# Bunching enhancement of partly distinguishable photons

## 1. Statement and conventions

- One photon enters each of $n$ different inputs of a linear circuit. Photon $i$ has a pure, normalised internal state $|\varphi_i\rangle$ (temporal shape, polarisation).
- The circuit acts on the paths and leaves internal states unchanged. $U_{ki}$ is the amplitude from input $i$ to output $k$:
$$a_i^\dagger(\varphi)\;\to\;\sum_k U_{ki}\,b_k^\dagger(\varphi).$$
- Creation operators are linear in the internal state, and
$$[b_k(\varphi),b_l^\dagger(\chi)]=\delta_{kl}\langle\varphi|\chi\rangle .$$
- The overlap matrix is $S_{ij}=\langle\varphi_i|\varphi_j\rangle$, so $S_{ii}=1$. The permanent is
$$\operatorname{per}S=\sum_{\sigma}\prod_{i=1}^n S_{i\sigma(i)},$$
with the sum over all $n!$ permutations.
- The classical value is the probability for independent particles with the same single-photon probabilities: $P_k^{\rm cl}=\prod_i|U_{ki}|^2$.

**Result.** The probability that all $n$ photons leave in output $k$ is
$$P_k=P_k^{\rm cl}\,\operatorname{per}S .$$
For $P_k^{\rm cl}\neq0$ the enhancement is $G=P_k/P_k^{\rm cl}=\operatorname{per}S$. It reaches $n!$ for identical photons.

The plan: solve the case $n=2$ by hand, put in numbers, then derive the general formula and compare.

## 2. Smallest model: two paths, two internal states

Take a lossless silicon multimode interference coupler with two inputs and two outputs, modelled by
$$U=\begin{pmatrix}\sqrt T & i\sqrt R\\ i\sqrt R&\sqrt T\end{pmatrix},\qquad T+R=1 .$$
$T$ and $R$ are taken as constant over the photon bandwidth.

Two photons span at most two internal dimensions. Let $s=\langle\varphi_1|\varphi_2\rangle$ and choose a unit vector $\chi$ orthogonal to $\varphi_1$, with its phase set so that
$$|\varphi_2\rangle=s|\varphi_1\rangle+\sqrt{1-|s|^2}\,|\chi\rangle .$$

### Both photons in output 1

The part of the output state with both photons in output 1 is
$$U_{11}U_{12}\,b_1^\dagger(\varphi_1)\left[s\,b_1^\dagger(\varphi_1)+\sqrt{1-|s|^2}\,b_1^\dagger(\chi)\right]|0\rangle .$$

Write $|m,m'\rangle$ for $m$ photons in $\varphi_1$ and $m'$ in $\chi$. Since $(b^\dagger)^2|0\rangle=\sqrt2\,|2\rangle$, this part equals
$$U_{11}U_{12}\left[\sqrt2\,s\,|2,0\rangle+\sqrt{1-|s|^2}\,|1,1\rangle\right].$$

The two kets are orthogonal, so the squared norm is
$$P_1=TR\left(2|s|^2+1-|s|^2\right)=TR\,(1+|s|^2).$$

- The factor 2 comes from double occupation of one internal mode.
- The part of photon 2 along $\chi$ contributes with weight 1, as for independent particles.
- Output 2 has $|U_{21}U_{22}|^2=RT$, so $P_2=P_1$.

### One photon in each output

Two routes contribute, with amplitudes $U_{11}U_{22}=T$ and $U_{12}U_{21}=-R$:
$$\left[T\,b_1^\dagger(\varphi_1)b_2^\dagger(\varphi_2)-R\,b_1^\dagger(\varphi_2)b_2^\dagger(\varphi_1)\right]|0\rangle .$$

The overlap of the two kets is $\langle\varphi_1|\varphi_2\rangle\langle\varphi_2|\varphi_1\rangle=|s|^2$. Hence
$$P_{\rm c}=T^2+R^2-2TR|s|^2 .$$

Check of the total:
$$P_1+P_2+P_{\rm c}=2TR+T^2+R^2=(T+R)^2=1 .$$
What bunching gains, coincidences lose.

## 3. Overlap of two delayed photons

Both photons have the same Gaussian shape with carrier frequency $\omega_0$. Photon 2 arrives later by $\tau$:
$$\varphi_1(t)=\frac{e^{-t^2/4\sigma_t^2}}{(2\pi\sigma_t^2)^{1/4}}\,e^{-i\omega_0t},\qquad \varphi_2(t)=\varphi_1(t-\tau).$$
Here $\sigma_t$ is the standard deviation of $|\varphi_1(t)|^2$. Polarisations are equal.

Complete the square in the exponent:
$$\frac{t^2+(t-\tau)^2}{4\sigma_t^2}=\frac{(t-\tau/2)^2}{2\sigma_t^2}+\frac{\tau^2}{8\sigma_t^2}.$$

The remaining Gaussian integrates to 1 with the prefactor, so
$$s=\int\varphi_1^*(t)\varphi_2(t)\,dt=e^{i\omega_0\tau}e^{-\tau^2/8\sigma_t^2},\qquad |s|^2=e^{-\tau^2/4\sigma_t^2}.$$

The carrier phase drops out of $|s|^2$. The two-photon enhancement is
$$G=1+e^{-\tau^2/4\sigma_t^2}.$$

## 4. Numbers

Inputs of the model:

- delay $\tau=$ 1 ps;
- assumed duration $\sigma_t=$ 0.8 ps;
- assumed splitting $T=$ 0.45, hence $R=$ 0.55.

If a waveguide of extra length $\Delta L$ makes the delay, then $\tau=n_{\rm g}\Delta L/c$, without dispersion or loss. An assumed group index $n_{\rm g}=$ 4.2 gives $\Delta L=$ 71.4 µm.

Results at this delay:

| quantity | formula | value |
|---|---|---|
| overlap modulus | $\lvert s\rvert$ | 0.823 |
| overlap squared | $\lvert s\rvert^2$ | 0.677 |
| classical value, output 1 | $TR$ | 0.247 |
| enhancement | $1+\lvert s\rvert^2$ | 1.68 |
| both in output 1 | $TR(1+\lvert s\rvert^2)$ | 0.415 |
| both in one output, either one | $2TR(1+\lvert s\rvert^2)$ | 0.830 |
| one in each output | $T^2+R^2-2TR\lvert s\rvert^2$ | 0.170 |

The same model at other delays, where $|s|^2$ follows from the Gaussian formula:

| delay (ps) | $\lvert s\rvert^2$ | $G$ | $P_1$ |
|---|---|---|---|
| 0 | 1 | 2 | 0.495 |
| 0.5 | 0.907 | 1.91 | 0.472 |
| 1.0 | 0.677 | 1.68 | 0.415 |
| 2.0 | 0.210 | 1.21 | 0.299 |

$G$ contains neither $T$ nor $R$. An unequal splitting changes $P_1$ and $P_1^{\rm cl}$ by the same factor.

## 5. General statement

**Step 1: normalisation.** The inputs are different, so the input operators for $i\neq j$ commute with each other's adjoints. The state $\prod_i a_i^\dagger(\varphi_i)|0\rangle$ therefore has norm 1, whatever the overlaps.

**Step 2: projection.** The part with all photons in output $k$ is
$$\left(\prod_iU_{ki}\right)\prod_i b_k^\dagger(\varphi_i)|0\rangle .$$
Its squared norm is $P_k=P_k^{\rm cl}N_n$, where
$$N_n=\langle0|\prod_i b_k(\varphi_i)\prod_j b_k^\dagger(\varphi_j)|0\rangle .$$

**Step 3: permanent.** Move $b_k(\varphi_n)$ to the right until it meets the vacuum. Each creation operator passed gives one commutator:
$$N_n=\sum_j S_{nj}\,\langle0|\prod_{i\neq n}b_k(\varphi_i)\prod_{l\neq j}b_k^\dagger(\varphi_l)|0\rangle .$$
This is the expansion of a permanent along row $n$. Repeating it for the remaining rows gives $N_n=\operatorname{per}S$, which proves the result.

**Step 4: upper bound.** By the Cauchy–Schwarz inequality $|S_{ij}|\le1$. Each of the $n!$ products has modulus at most 1, so $\operatorname{per}S\le n!$.

- Equality requires every product to equal 1. The exchange of $i$ and $j$ then gives $|S_{ij}|^2=1$, so all states agree up to phases.
- Conversely, let $|\varphi_i\rangle=e^{i\theta_i}|\varphi\rangle$. Then $\prod_iS_{i\sigma(i)}=\prod_ie^{i(\theta_{\sigma(i)}-\theta_i)}=1$, and $\operatorname{per}S=n!$.

**Step 5: lower bound.** $S$ is a Gram matrix, hence Hermitian and positive semidefinite. Marcus's theorem for such matrices states $\operatorname{per}S\ge\prod_iS_{ii}=1$. Orthogonal internal states give $S=1$ and reach this bound.

## 6. Comparison

For $n=2$ the general formula gives
$$\operatorname{per}\begin{pmatrix}1&s\\ s^*&1\end{pmatrix}=1+|s|^2 ,$$
which is the factor found by counting occupations in Section 2. At the chosen delay both routes give $G=$ 1.68, between the bounds 1 and $2!=2$.

For $n=3$ the six permutations give
$$\operatorname{per}S=1+|S_{12}|^2+|S_{23}|^2+|S_{13}|^2+2\,\mathrm{Re}(S_{12}S_{23}S_{31}).$$

Send three such Gaussian photons, with delays $0,\tau,2\tau$, into three inputs of a larger circuit. With $q=e^{-\tau^2/4\sigma_t^2}$:

- $|S_{12}|^2=|S_{23}|^2=q$ and $|S_{13}|^2=q^4$;
- the carrier phases cancel around the cycle, so $S_{12}S_{23}S_{31}=q^3$.

Hence
$$G_3=1+2q+2q^3+q^4 .$$
At $q=1$ this is $3!=6$; at $q=0$ it is 1. For the parameters above, $G_3=$ 3.18.

The enhancement $G$ is plotted against the delay $\tau$ between successive photons, for two and for three Gaussian photons of fixed duration $\sigma_t=$ 0.8 ps. Both curves fall from $n!$ at zero delay towards the classical value 1, and the three-photon curve starts higher and drops more steeply at first.

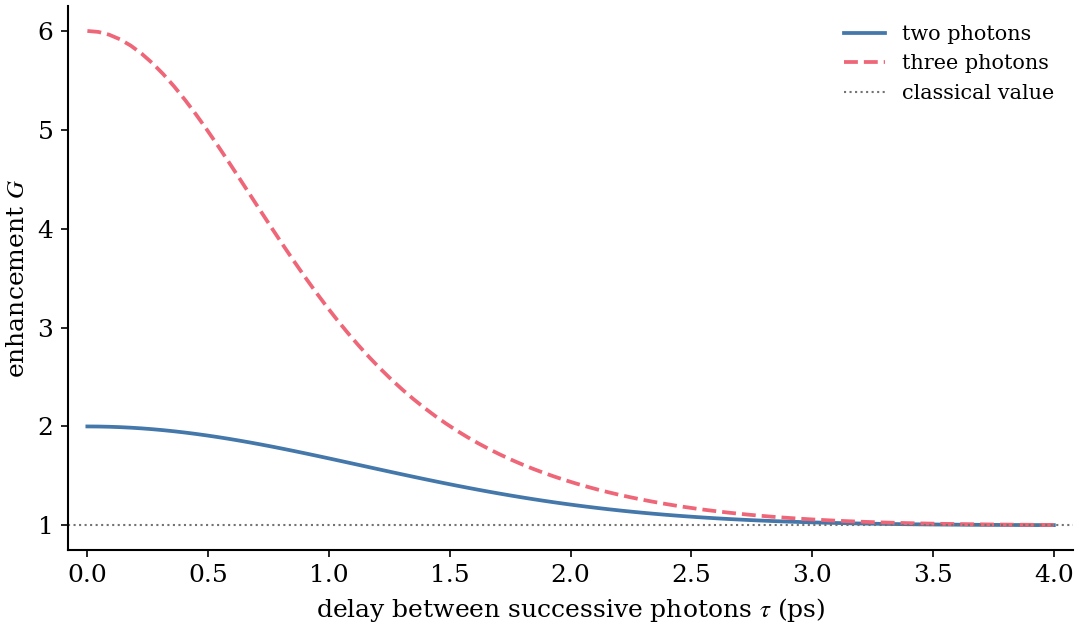

## 7. Problems

**1. Delay tolerance.** Which delays keep the two-photon enhancement at or above 1.9?

*Solution.* Solve $1+e^{-\tau^2/4\sigma_t^2}=G$ for the limit:
$$\tau_{\max}=2\sigma_t\sqrt{\ln\frac1{G-1}} .$$
The model gives $|\tau|\le$ 0.519 ps. With the assumed group index this is a path difference of at most 37.1 µm.

**2. Equal loss.** Each photon survives the coupler with an assumed probability $\eta=$ 0.9, independent of its input and internal state. Find $P_1$ and $G$.

*Solution.* Replace $U$ by $\sqrt\eta\,U$ and add loss modes orthogonal to both outputs. The part with both photons in output 1 gains the factor $\eta$ in amplitude. Thus
$$P_1=\eta^2TR(1+|s|^2),\qquad P_1^{\rm cl}=\eta^2TR .$$
At the delay of Section 4, $P_1=$ 0.336. The ratio $G=1+|s|^2$ is unchanged.

**3. Phase of a cycle.** Three photons have $|S_{ij}|=1/2$ for every pair. Compare $S_{ij}=1/2$ with $S_{ij}=-1/2$ for $i\neq j$.

*Solution.* Both matrices are positive semidefinite: their eigenvalues are $2,\tfrac12,\tfrac12$ and $0,\tfrac32,\tfrac32$. Both are therefore overlap matrices of internal states. The permanents are
$$1+\tfrac34+\tfrac14=2,\qquad 1+\tfrac34-\tfrac14=\tfrac32 .$$
Each pair sent alone has $G=1+\tfrac14=\tfrac54$ in both cases. Pairwise enhancements therefore do not determine the three-photon enhancement; the phase of $S_{12}S_{23}S_{31}$ enters as well.